\section*{Acoustoelectric loss in a piezoelectric semiconductor beam}

\subsection*{Problem 1. Carriers in a strained beam (5 marks)}

A slender n-type piezoelectric beam lies along $0\le x\le L$ and vibrates in extension. Its strain $S=\partial u/\partial x$, stress $T$, electric field $E$ and electric displacement $D$ are axial and depend on $x$ and $t$. With effective real constants for uniaxial stress,
\begin{equation}
T=cS-eE,\qquad D=eS+\varepsilon E .
\end{equation}
Here $c$ is the stiffness at constant field, $e$ the piezoelectric constant and $\varepsilon$ the permittivity at constant strain. The permittivity of the surroundings is set to zero, so no electric flux leaves the beam. The ends are free of stress and block carriers, and no surface charge sits on them. The donors are fully ionised, there is no trapping and no static field, and drift and diffusion describe the electrons. Derive the linear equation that links $E$ and $D$.

\textbf{Solution.} Let $q>0$ be the elementary charge, $n_0$ the equilibrium electron density, $n_1$ its small disturbance, $\mu$ the mobility and $D_n$ the diffusivity. The charge density is $\rho=-qn_1$. To first order in the disturbance, the current density is
\begin{equation}
J=\sigma E+qD_n\frac{\partial n_1}{\partial x}
=\sigma E-D_n\frac{\partial\rho}{\partial x},\qquad \sigma=q\mu n_0 .
\end{equation}
Gauss's law gives $\rho=\partial D/\partial x$, and charge conservation gives $\partial J/\partial x=-\partial\rho/\partial t$. Together they yield
\begin{equation}
\frac{\partial}{\partial x}\left(J+\frac{\partial D}{\partial t}\right)=0 .
\end{equation}
The bracket is therefore the same at every $x$. At the ends $J=0$ and $D=0$, so it vanishes throughout the beam:
\begin{equation}
\sigma E-D_n\frac{\partial^2D}{\partial x^2}+\frac{\partial D}{\partial t}=0 .
\end{equation}

\subsection*{Problem 2. Complex stiffness (5 marks)}

Take $u\propto\cos(kx)\,\mathrm{e}^{-\mathrm{i}\omega t}$ with $k=m\pi/L$ and $m$ a positive integer. Find the ratio $T/S$, and its imaginary part for real $\omega>0$.

\textbf{Solution.} The strain varies as $\sin(kx)$. Choose $E$ and $D$ with the same profile. Then $T$, $D$ and $J$ vanish at both ends, as required. Since $\partial^2D/\partial x^2=-k^2D$, the carrier equation becomes
\begin{equation}
\sigma E+(D_nk^2-\mathrm{i}\omega)(eS+\varepsilon E)=0 .
\end{equation}
With the conductivity frequency $\omega_c=\sigma/\varepsilon$, this gives
\begin{equation}
E=-\frac{e}{\varepsilon}\,G\,S,\qquad
G(\omega)=\frac{D_nk^2-\mathrm{i}\omega}{\omega_c+D_nk^2-\mathrm{i}\omega}.
\end{equation}
Insertion into the stress relation yields
\begin{equation}
\frac{T}{S}=c\,(1+K^2G),\qquad K^2=\frac{e^2}{\varepsilon c}.
\end{equation}
Define $a=\omega_c/\omega$ and $b=D_nk^2/\omega$. Division of numerator and denominator by $-\mathrm{i}\omega$ gives
\begin{equation}
G=\frac{1+\mathrm{i}b}{1+\mathrm{i}(a+b)},\qquad
\operatorname{Im}G=\frac{b-(a+b)}{1+(a+b)^2}=-\frac{a}{1+(a+b)^2}.
\end{equation}
For $a\to0$, $G\to1$: then $D=0$ and no current flows. For $a\to\infty$ at fixed $b$, $G\to0$: the carriers screen the field completely. The imaginary part vanishes in both limits.

\subsection*{Problem 3. The Hutson--White quality factor (4 marks)}

The beam has mass density $\rho_m$, and lateral inertia is left out of the model. Find $1/Q$ to first order in $K^2$, where $Q=\omega'/(2\gamma)$ for a complex mode frequency $\omega'-\mathrm{i}\gamma$.

\textbf{Solution.} The equation of motion $\rho_m\,\partial^2u/\partial t^2=\partial T/\partial x$ gives
\begin{equation}
\omega^2=\Omega^2\left[1+K^2G(\omega)\right],\qquad
\Omega=vk,\qquad v=\sqrt{c/\rho_m}.
\end{equation}
To first order, $G$ may be evaluated at $\Omega$:
\begin{equation}
\omega=\Omega\left[1+\tfrac12K^2G(\Omega)\right]+O(K^4).
\end{equation}
Hence $\gamma=-\tfrac12\Omega K^2\operatorname{Im}G(\Omega)$ and $1/Q=-K^2\operatorname{Im}G(\Omega)$. At this order the real mode frequency can be written $\omega=\Omega=vk$, so that
\begin{equation}
b=\frac{D_nk^2}{\omega}=\frac{\omega}{\omega_D},\qquad
\omega_D=\frac{v^2}{D_n}.
\end{equation}
The result is
\begin{equation}
\boxed{\frac1Q=K^2\,
\frac{\omega_c/\omega}{1+\left(\omega_c/\omega+\omega/\omega_D\right)^2}}
\end{equation}

\subsection*{Problem 4. A check without expansion in $K^2$ (5 marks)}

Solve the mode equation of Problem 3 by means of one real root, and recover the boxed result for $K^2\to0$.

\textbf{Solution.} Set $\omega=\mathrm{i}\Omega y$, so that the time factor is $\mathrm{e}^{\Omega yt}$. Keep $a=\omega_c/\Omega$ and $b=\Omega/\omega_D$. The mode equation becomes
\begin{equation}
(y^2+1)(y+a+b)+K^2(y+b)=0 .
\end{equation}
The left side equals $-K^2a<0$ at $y=-(a+b)$ and $(b^2+1)a>0$ at $y=-b$. A real root $y_r=-(a+b)+\delta$ with $0<\delta<a$ therefore exists, and it obeys
\begin{equation}
\delta=K^2\,\frac{a-\delta}{1+(a+b-\delta)^2}.
\end{equation}
Since $s/[1+(s+b)^2]\le s/(1+s^2)\le\tfrac12$ for $s=a-\delta>0$, it follows that $\delta\le K^2/2$.

The three roots add up to $-(a+b)$, and their product is $-(a+b+K^2b)$. The other two roots thus have the sum $-\delta$ and the product
\begin{equation}
P=\frac{a+b+K^2b}{a+b-\delta}>1 .
\end{equation}
For $K^2<1$, $\delta^2/4<P$. These roots are then the complex pair $-\delta/2\pm\mathrm{i}\sqrt{P-\delta^2/4}$, which describes the damped vibration. Its quality factor is
\begin{equation}
Q=\frac{\sqrt{P-\delta^2/4}}{\delta}.
\end{equation}
As $K^2\to0$, $\delta\to0$, $P\to1$ and $\delta/K^2\to a/[1+(a+b)^2]$. This reproduces the boxed result.

\subsection*{Problem 5. The most harmful conductivity (4 marks)}

The conductivity is varied through the electron density, while $\omega$, $\omega_D$ and $K^2$ stay fixed. Find the maximum of the first-order loss.

\textbf{Solution.} Differentiation gives
\begin{equation}
\frac{\partial}{\partial a}\,\frac{a}{1+(a+b)^2}
=\frac{1+b^2-a^2}{\left[1+(a+b)^2\right]^2}.
\end{equation}
The derivative is positive below $a=\sqrt{1+b^2}$ and negative above it. The maximum therefore lies at
\begin{equation}
\sigma_m=\varepsilon\omega\sqrt{1+\omega^2/\omega_D^2},
\end{equation}
and its height is
\begin{equation}
\left(\frac1Q\right)_{\max}=\frac{K^2}{2\left(b+\sqrt{1+b^2}\right)}\le\frac{K^2}{2}.
\end{equation}
Diffusion lowers the peak and moves it to a higher conductivity. For $a\to\infty$ at fixed $b$, the loss tends to $K^2\omega/\omega_c$, so $Q$ grows in proportion to $\sigma$.

\subsection*{Problem 6. A model beam at 10~MHz (7 marks)}

A model piezoelectric semiconductor beam vibrates in its fundamental extensional mode, $m=1$, with $\Omega/2\pi=$ 10~MHz. The assumed parameters are a wave speed $v=$ 5000~m/s, a coupling $K^2=$ 0.002, a relative permittivity of 12 and a diffusivity $D_n=$ 100~cm$^2$/s.

(a) Find the length of the beam and $\omega_D/2\pi$.

(b) Find $Q$ for conductivities of 0.001, 0.01 and 0.1~S/m, and check the middle case with Problem 4.

(c) Find the lowest $Q$ that this loss can cause as $\sigma$ varies.

(d) Which conductivities keep the acoustoelectric $Q$ at or above 5000?

\textbf{Solution.} (a) From $k=\pi/L$ and $\Omega=vk$, the length is $L=v/(2f)$ with $f=\Omega/2\pi$, which gives 0.250~mm. The diffusion frequency is $\omega_D/2\pi=$ 398~MHz, and hence $b=$ 0.0251.

(b) The boxed formula gives

\begin{center}
\begin{tabular}{ccc}
\hline
$\sigma$ (S/m) & $\omega_c/\omega$ & $Q$\\
\hline
0.001 & 0.150 & 3440\\
0.01 & 1.50 & 1108\\
0.1 & 15.0 & 7548\\
\hline
\end{tabular}
\end{center}

The middle conductivity gives the lowest $Q$ of the three. For this case the real root of Problem 4 leads to $Q=$ 1108.2, against 1108.1 from the first-order formula. The relative difference is smaller than $K^2$.

(c) The loss peaks at $\sigma_m=$ 0.00668~S/m, where
\begin{equation}
Q_{\min}=\frac{2\left(b+\sqrt{1+b^2}\right)}{K^2}.
\end{equation}
This equals 1025.

(d) Let $Q_t$ be the required value and $N=K^2Q_t$. The condition $Q\ge Q_t$ reads
\begin{equation}
a^2-(N-2b)\,a+1+b^2\ge0 .
\end{equation}
Equality holds at
\begin{equation}
a_\pm=\frac{N-2b\pm\sqrt{(N-2b)^2-4(1+b^2)}}{2}.
\end{equation}
Both values are real and positive here, because $Q_t>Q_{\min}$. The condition is met for $a\le a_-$ or $a\ge a_+$. With $\sigma=a\varepsilon\omega$, the model beam must have a conductivity of at most 0.000678~S/m or at least 0.0657~S/m. In the lower range too few carriers move to dissipate much energy. In the upper range they screen the piezoelectric field.

Conductivity $\sigma$ is varied in the plot of the first-order $Q$, while $\Omega/2\pi=$ 10~MHz, $v=$ 5000~m/s, $K^2=$ 0.002, the relative permittivity of 12 and $D_n=$ 100~cm$^2$/s stay fixed. The curve passes through a single minimum and lies below the required $Q_t=$ 5000 only between the two marked conductivities.

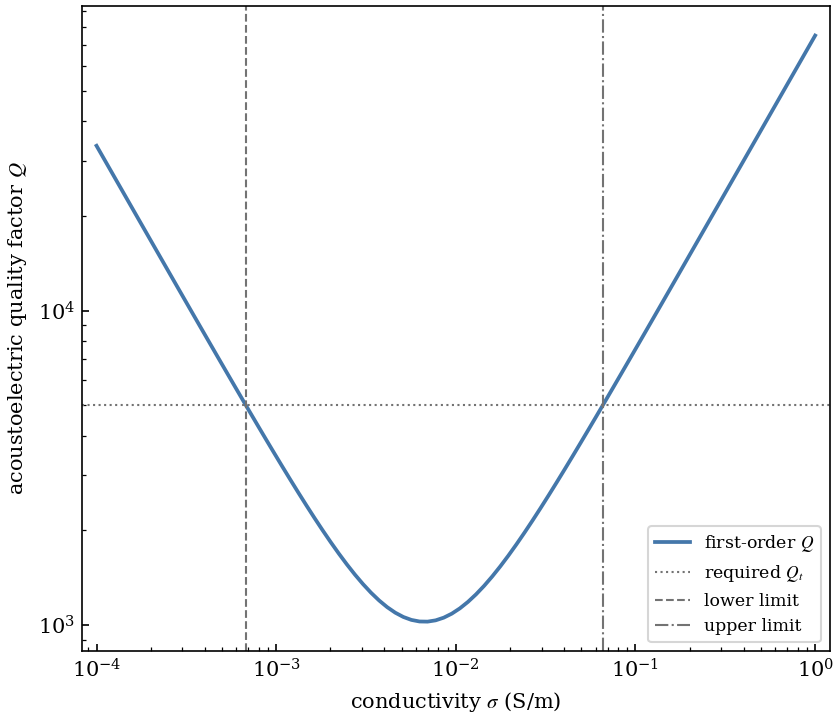

